# United-atom limit of H₂⁺

When the two protons of H₂⁺ are brought together, the electron ends up bound to a single charge of 2, as in He⁺, with energy −2 hartree. The united-atom expansion describes how the electronic energy $E$ rises from this value as the protons are separated by a small distance $R$. It also shows that a small displacement of the nuclei need not be a small perturbation everywhere. The example below compares three approximations with a numerical solution for fixed protons. The proton repulsion $1/R$ is left out, and all separations shown are well short of the molecule's bond length, about 2 bohr.

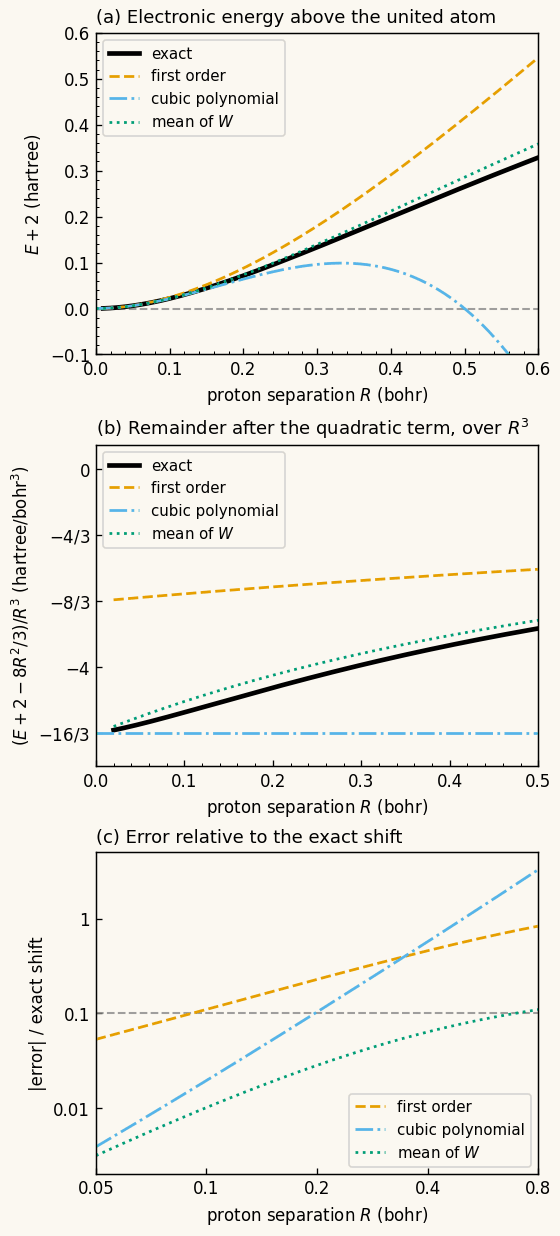

**The missing half.** In panel (a) all the curves leave zero together, because they share the leading term $\frac83R^2$. Panel (b) removes that term and divides the rest by $R^3$, so the height approached at the left edge is the coefficient of $R^3$. The first-order curve (orange) heads for $-8/3$, but the exact one (black) heads for $-16/3$. First-order perturbation theory, which keeps the He⁺ orbital unchanged, thus finds only half of the cubic term.

The other half comes from second order. This is unexpected: if the first-order energy starts as $R^2$, the second-order energy might be expected to start as $R^4$. But the perturbation, the difference between two separated protons and one double charge, is of order $1/R$ in a region of size $R$ around the nuclei. There it changes the orbital by a fraction of order $R$. The second-order energy therefore scales as

$$\text{volume}\times\text{perturbation}\times\text{response}\sim R^3\cdot\frac1R\cdot R=R^3 .$$

**A consequence for the error.** The missing term, divided by the leading shift, is

$$\frac{\frac83R^3}{\frac83R^2}=R .$$

At small separations, the relative error of first order should therefore nearly equal the separation in bohr. Panel (c) confirms this: the orange curve is near 0.05 at $R=0.05$ and near 0.11 at $R=0.1$. By $R=0.2$ it has reached about 0.23, as higher terms begin to matter.

**Moving the cusp.** An electron's wavefunction has a cusp, a sharp kink, at each nucleus. The He⁺ orbital $e^{-2r}$, with $r$ the distance from the midpoint, has its cusp where there is no longer a nucleus. The function $e^{-(r_a+r_b)}$, with $r_a$ and $r_b$ the distances from the two protons, puts a cusp at each proton instead. It has no adjustable parameter and becomes the He⁺ orbital at $R=0$.

For this function the Coulomb singularities cancel, leaving a bounded local energy $-2+W$. Here $W=1-\cos\gamma$, where $\gamma$ is the angle between the directions from the two protons to the electron. The mean of $W$ is the teal curve. In panel (b) it approaches the same left-hand limit as the exact curve, so placing the cusps correctly recovers the whole cubic term.

Both the orange and the teal curves are energy averages over trial functions, so by the variational principle neither can fall below the black curve. The teal one is much the closer: in panel (c) its error stays below 10% until about 0.7 bohr.

**Correct coefficients, limited range.** The cubic polynomial (light blue),

$$E+2\approx\tfrac83R^2-\tfrac{16}3R^3,$$

has both coefficients right, yet in panel (a) it turns over at $R=1/3$ bohr and returns to zero at $R=1/2$ bohr. Beyond that it places the electron below the He⁺ energy, which is impossible. The Hamiltonian of H₂⁺ without proton repulsion is the average of two He⁺ Hamiltonians, one centred on each proton, and neither can have a mean energy below −2 hartree.

The crossing in panel (c), near 0.35 bohr, marks where the polynomial becomes worse than first order, despite the latter's wrong cubic coefficient. A correct expansion guarantees the approach to $R=0$; it does not guarantee accuracy at a chosen finite separation.